# Boundary traction and the site of atom removal in a confined bamboo line

## Statement

A grain of a bamboo aluminium line is modelled as a linear elastic, isotropic block with bulk modulus $K>0$ and shear modulus $\mu>0$. Its boundary planes are held at fixed positions. Atoms leave the grain at its boundaries, and the grain stays in contact with every boundary plane. Let $q\ll 1$ be the total removed volume divided by the grain volume. To first order in $q$:

1. The mean normal stress is
$$\sigma_\mathrm{h}=\tfrac13(\sigma_{xx}+\sigma_{yy}+\sigma_{zz})=Kq ,$$
whatever the division of the removal among the boundaries.

2. The normal traction on the transverse boundaries depends on that division. If the fraction $f_x$ of the grain volume is removed at the transverse boundaries and the rest, $q-f_x$, at the longitudinal ones, then
$$\sigma_{xx}=Kq+2\mu\left(f_x-\frac q3\right).$$

The two limiting cases are
$$\sigma_{xx}=\left(K+\tfrac43\mu\right)q\quad\text{(all removal at transverse boundaries)},$$
$$\sigma_{xx}=\left(K-\tfrac23\mu\right)q\quad\text{(all removal at longitudinal boundaries)}.$$

The second statement holds at each point of the boundary for the uniform removal of Route 1, and for the average over the boundary under the wider premises of Route 2.

## Geometry and conventions

The line runs along $x$. The grain occupies $-L/2\le x\le L/2$, $-w/2\le y\le w/2$, $-b/2\le z\le b/2$, with volume $V=Lwb$. The faces $x=\pm L/2$ are the transverse grain boundaries. The faces normal to $y$ and $z$ are the longitudinal boundaries, which in this bamboo geometry are the interfaces between the line and its surroundings.

Stress is positive in tension, and it is measured from the state before removal. The removed volume fractions at the faces normal to $x$, $y$ and $z$ are $f_x$, $f_y$ and $f_z$, so
$$q=f_x+f_y+f_z .$$
Each fraction counts the material lost by this grain; material lost by a neighbour across a shared boundary is counted for the neighbour. The removed atoms leave the grain altogether.

With strain $e_{ij}$ and its trace $e=e_{xx}+e_{yy}+e_{zz}$, Hooke's law is
$$\sigma_{ij}=\lambda e\,\delta_{ij}+2\mu e_{ij},\qquad \lambda=K-\tfrac23\mu .$$

## Route 1: solving for the displacement field

**Boundary conditions.** Remove a layer of uniform thickness $f_xL/2$ from each transverse face. The removed volume is $f_xL\,wb=f_xV$, as required. The unstressed grain would now be shorter than the distance between its boundary planes by $f_xL$. To remain in contact, each transverse face must move outward by $f_xL/2$. The same argument applies to the other two directions. To first order in the fractions, the conditions may be imposed at the original face positions:
$$u_x=\pm\frac{f_xL}{2}\ \text{at}\ x=\pm\frac L2,\qquad
u_y=\pm\frac{f_yw}{2}\ \text{at}\ y=\pm\frac w2,\qquad
u_z=\pm\frac{f_zb}{2}\ \text{at}\ z=\pm\frac b2 .$$
All faces can slip freely, so their shear tractions are zero.

**Solution.** The field
$$u_x=f_xx,\qquad u_y=f_yy,\qquad u_z=f_zz$$
satisfies all the normal conditions. Its strain is constant, with $e_{xx}=f_x$, $e_{yy}=f_y$, $e_{zz}=f_z$ and no shear components. The stress is therefore constant, which satisfies equilibrium without body forces, and the shear tractions vanish on every face.

**Uniqueness.** Suppose that a second field satisfies the same conditions. The difference between the two fields has zero normal displacement and zero shear traction on every face. The surface work $\oint \mathbf t\cdot\mathbf u\,dS$ of the difference field is then zero. This work equals twice its strain energy, which is positive for any nonzero strain because $K>0$ and $\mu>0$. The difference is therefore a rigid motion. A rigid translation or rotation with zero normal displacement on all six faces of the block is zero, so the two fields coincide.

**Stress.** The trace of the strain is $e=f_x+f_y+f_z=q$. Hooke's law gives
$$\sigma_{xx}=\lambda q+2\mu f_x
=\left(K-\tfrac23\mu\right)q+2\mu f_x
=Kq+2\mu\left(f_x-\frac q3\right).$$
The components $\sigma_{yy}$ and $\sigma_{zz}$ follow by replacing $f_x$ with $f_y$ and $f_z$. In the mean of the three components the shear terms cancel:
$$\sigma_\mathrm{h}=\tfrac13(\sigma_{xx}+\sigma_{yy}+\sigma_{zz})=Kq+\tfrac23\mu(f_x+f_y+f_z-q)=Kq .$$
Setting $f_x=q$ gives the transverse limit, and setting $f_x=0$ gives the longitudinal limit. This proves the statement for uniform removal.

## Route 2: reciprocity without solving for the field

**Premises and theorem.** The removed thickness $g\ge0$ may now vary from point to point on each face. The condition of contact is $\mathbf u\cdot\mathbf n=g$, where $\mathbf n$ is the outward normal. The fractions are surface integrals, for example
$$f_x=\frac1V\int_{x\text{ faces}}g\,dS .$$

Betti's reciprocal theorem applies to two equilibrium states of the same linear elastic body without body forces. With displacements $\mathbf u$, $\mathbf u'$ and surface tractions $\mathbf t$, $\mathbf t'$, it reads
$$\oint\mathbf t\cdot\mathbf u'\,dS=\oint\mathbf t'\cdot\mathbf u\,dS .$$
The unprimed state is the grain after removal. The primed state is an auxiliary one, chosen to extract the desired average.

**Average transverse traction.** Choose a uniform stretch along the line, with small amplitude $\eta$:
$$\mathbf u'=\eta\,(x,0,0).$$
Its nonzero stresses are $\sigma'_{xx}=(\lambda+2\mu)\eta$ and $\sigma'_{yy}=\sigma'_{zz}=\lambda\eta$. Its traction is thus $(\lambda+2\mu)\eta\,\mathbf n$ on the transverse faces and $\lambda\eta\,\mathbf n$ on the longitudinal faces. The right side of the theorem involves the normal displacements $g$ alone:
$$\oint\mathbf t'\cdot\mathbf u\,dS
=\eta V\left[(\lambda+2\mu)f_x+\lambda(f_y+f_z)\right].$$

On the left, let $\bar\sigma_{xx}$ denote the average of $\sigma_{xx}$ over the two transverse faces together. At $x=L/2$ the traction component is $t_x=\sigma_{xx}$ and $u'_x=\eta L/2$. At $x=-L/2$ both factors change sign, so the contributions add. The result is
$$\oint\mathbf t\cdot\mathbf u'\,dS
=\eta V\bar\sigma_{xx}+\eta\int_{\text{longitudinal faces}}x\,t_x\,dS .$$

Let the longitudinal faces carry no shear traction along $x$. The last integral then vanishes. Force balance along $x$ also makes the averages on the two transverse faces equal, so $\bar\sigma_{xx}$ is the average on either one. Cancelling $\eta V$ gives
$$\bar\sigma_{xx}=(\lambda+2\mu)f_x+\lambda(f_y+f_z)
=\lambda q+2\mu f_x
=Kq+2\mu\left(f_x-\frac q3\right).$$

The coefficient of $f_x$ is $\lambda+2\mu=K+\frac43\mu$. The coefficient of the longitudinal fractions is $\lambda=K-\frac23\mu$. These are the two limiting cases.

**Average hydrostatic stress.** Choose instead a uniform dilation, $\mathbf u'=\frac13\eta\mathbf r$. Its strain trace is $\eta$ and its traction is $K\eta\,\mathbf n$. The right side of the theorem becomes
$$K\eta\oint\mathbf u\cdot\mathbf n\,dS=K\eta\,qV .$$
For the left side, the divergence theorem and equilibrium give
$$\frac\eta3\oint\mathbf t\cdot\mathbf r\,dS
=\frac\eta3\int_V(\sigma_{xx}+\sigma_{yy}+\sigma_{zz})\,dV .$$
Dividing by $\eta V$ shows that the volume average of the mean normal stress is $Kq$. No condition on the shear tractions entered this step. This completes the second proof, for averages.

## Consequences of the division of removal

For uniform removal, the full stress state follows from the formula of Route 1. Each entry below is a stress divided by $q$.

| Site of removal | $\sigma_{xx}/q$ | $\sigma_{yy}/q$ | $\sigma_{zz}/q$ | $\sigma_\mathrm{h}/q$ |
|---|---|---|---|---|
| transverse faces | $K+\frac43\mu$ | $K-\frac23\mu$ | $K-\frac23\mu$ | $K$ |
| faces normal to $y$ | $K-\frac23\mu$ | $K+\frac43\mu$ | $K-\frac23\mu$ | $K$ |
| half normal to $y$, half normal to $z$ | $K-\frac23\mu$ | $K+\frac13\mu$ | $K+\frac13\mu$ | $K$ |
| one third in each direction | $K$ | $K$ | $K$ | $K$ |

The transverse traction is the same in the second and third rows: the division among the longitudinal faces does not affect it. Moving a removed fraction $\Delta f$ from longitudinal to transverse boundaries at fixed $q$ raises $\sigma_{xx}$ by $2\mu\,\Delta f$ and leaves $\sigma_\mathrm{h}$ unchanged.

The elastic energy per volume for uniform removal is
$$U=\frac K2q^2+\mu\left[\left(f_x-\frac q3\right)^2+\left(f_y-\frac q3\right)^2+\left(f_z-\frac q3\right)^2\right].$$
At fixed $q$ the first term is constant and the bracket is a sum of squares. The energy is therefore lowest when $f_x=f_y=f_z=q/3$, where all three normal tractions equal $Kq$. Relative to this state, removal at the transverse faces alone costs an additional energy $\frac23\mu q^2$ per volume.

## Values for an aluminium line

The elastic constants of aluminium at room temperature, compiled by Blaschke, are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The isotropic model takes the Voigt averages
$$K=\frac{C_{11}+2C_{12}}3,\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}5 ,$$
which give $K=$ 75.9 GPa and $\mu=$ 26.3 GPa.

A single-crystal grain with its cube axes along $x$, $y$ and $z$ can be treated by Route 1 as well. The same displacement field satisfies equilibrium and the boundary conditions, and cubic elasticity gives
$$\sigma_{xx}=C_{11}f_x+C_{12}(f_y+f_z).$$
The limiting tractions become $C_{11}q$ and $C_{12}q$, while the mean stress remains $(C_{11}+2C_{12})q/3=Kq$.

For a removed fraction $q=$ 0.001, the stresses in MPa are:

| Quantity | Isotropic model | Cube-aligned grain |
|---|---|---|
| mean normal stress | 75.9 | 75.9 |
| transverse traction, transverse removal | 111 | 107 |
| transverse traction, longitudinal removal | 58.3 | 60.4 |

In the isotropic model the transverse traction is 1.46 times the mean stress for transverse removal and 0.769 times the mean stress for longitudinal removal. The two limiting tractions differ by a factor of 1.90.

The differences between the columns follow from the elastic anisotropy. With $D=2C_{44}-C_{11}+C_{12}$,
$$K+\tfrac43\mu-C_{11}=\tfrac25D,\qquad
K-\tfrac23\mu-C_{12}=-\tfrac15D .$$
Here $D=$ 10.3 GPa is positive, so the two limiting tractions lie closer together in the cube-aligned grain than in the isotropic model.

Whereas the mean normal stress stays constant, the transverse traction rises linearly with the share $f_x/q$ of the removal that takes place at the transverse boundaries, plotted here for both models at fixed $q=$ 0.001. The traction lies below the mean stress for $f_x<q/3$ and above it for $f_x>q/3$. The line of the isotropic model is slightly steeper than that of the cube-aligned grain, and both cross the mean stress at $f_x=q/3$.

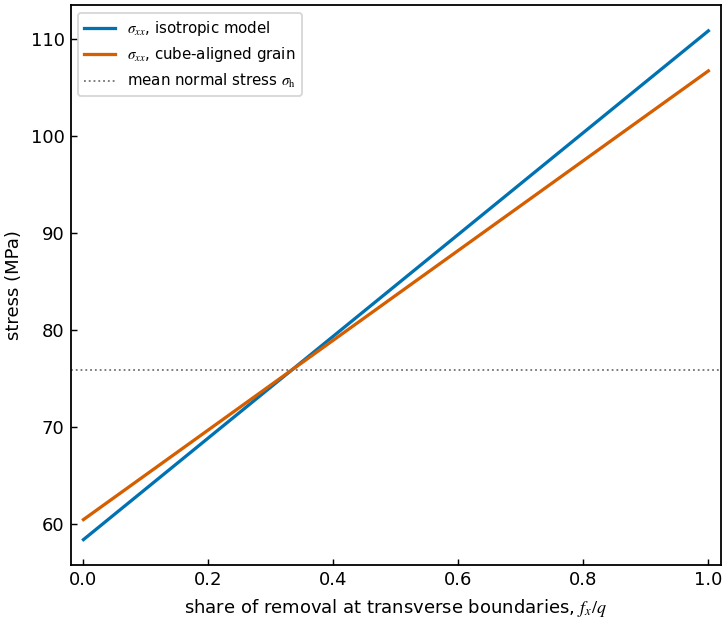

**Removal needed to reach a given traction.** Let a transverse boundary open at an assumed critical normal traction $\sigma_\mathrm{c}=$ 100 MPa. In the isotropic model the critical removed fraction is $\sigma_\mathrm{c}/(K+\frac43\mu)=$ 0.0902% for transverse removal and $\sigma_\mathrm{c}/(K-\frac23\mu)=$ 0.171% for longitudinal removal. Setting the mean stress equal to $\sigma_\mathrm{c}$ would give 0.132% in both cases. For this opening criterion, the mean-stress estimate therefore overstates the tolerable removal in the first case and understates it in the second.

## What each route assumes

**Common premises.** Both proofs use a homogeneous, isotropic, linear elastic grain without body forces, boundary planes held in position, continued contact at those planes, and small removed fractions.

**Route 1** further assumes uniform removal over each face and zero shear traction on all faces. In return it gives the complete stress field, so its tractions hold point by point. The extension to the cube-aligned grain replaces isotropy by cubic elasticity with the stated orientation.

**Route 2** allows the removed thickness to vary over each face, provided that the resulting elastic state satisfies the conditions of Betti's theorem. Its traction formula requires zero shear traction along $x$ on the longitudinal faces; shear traction on the transverse faces is allowed. Its result for the mean stress requires no condition on shear traction. In return for these wider premises, it gives averages: over a transverse boundary for the traction, and over the grain volume for the mean normal stress.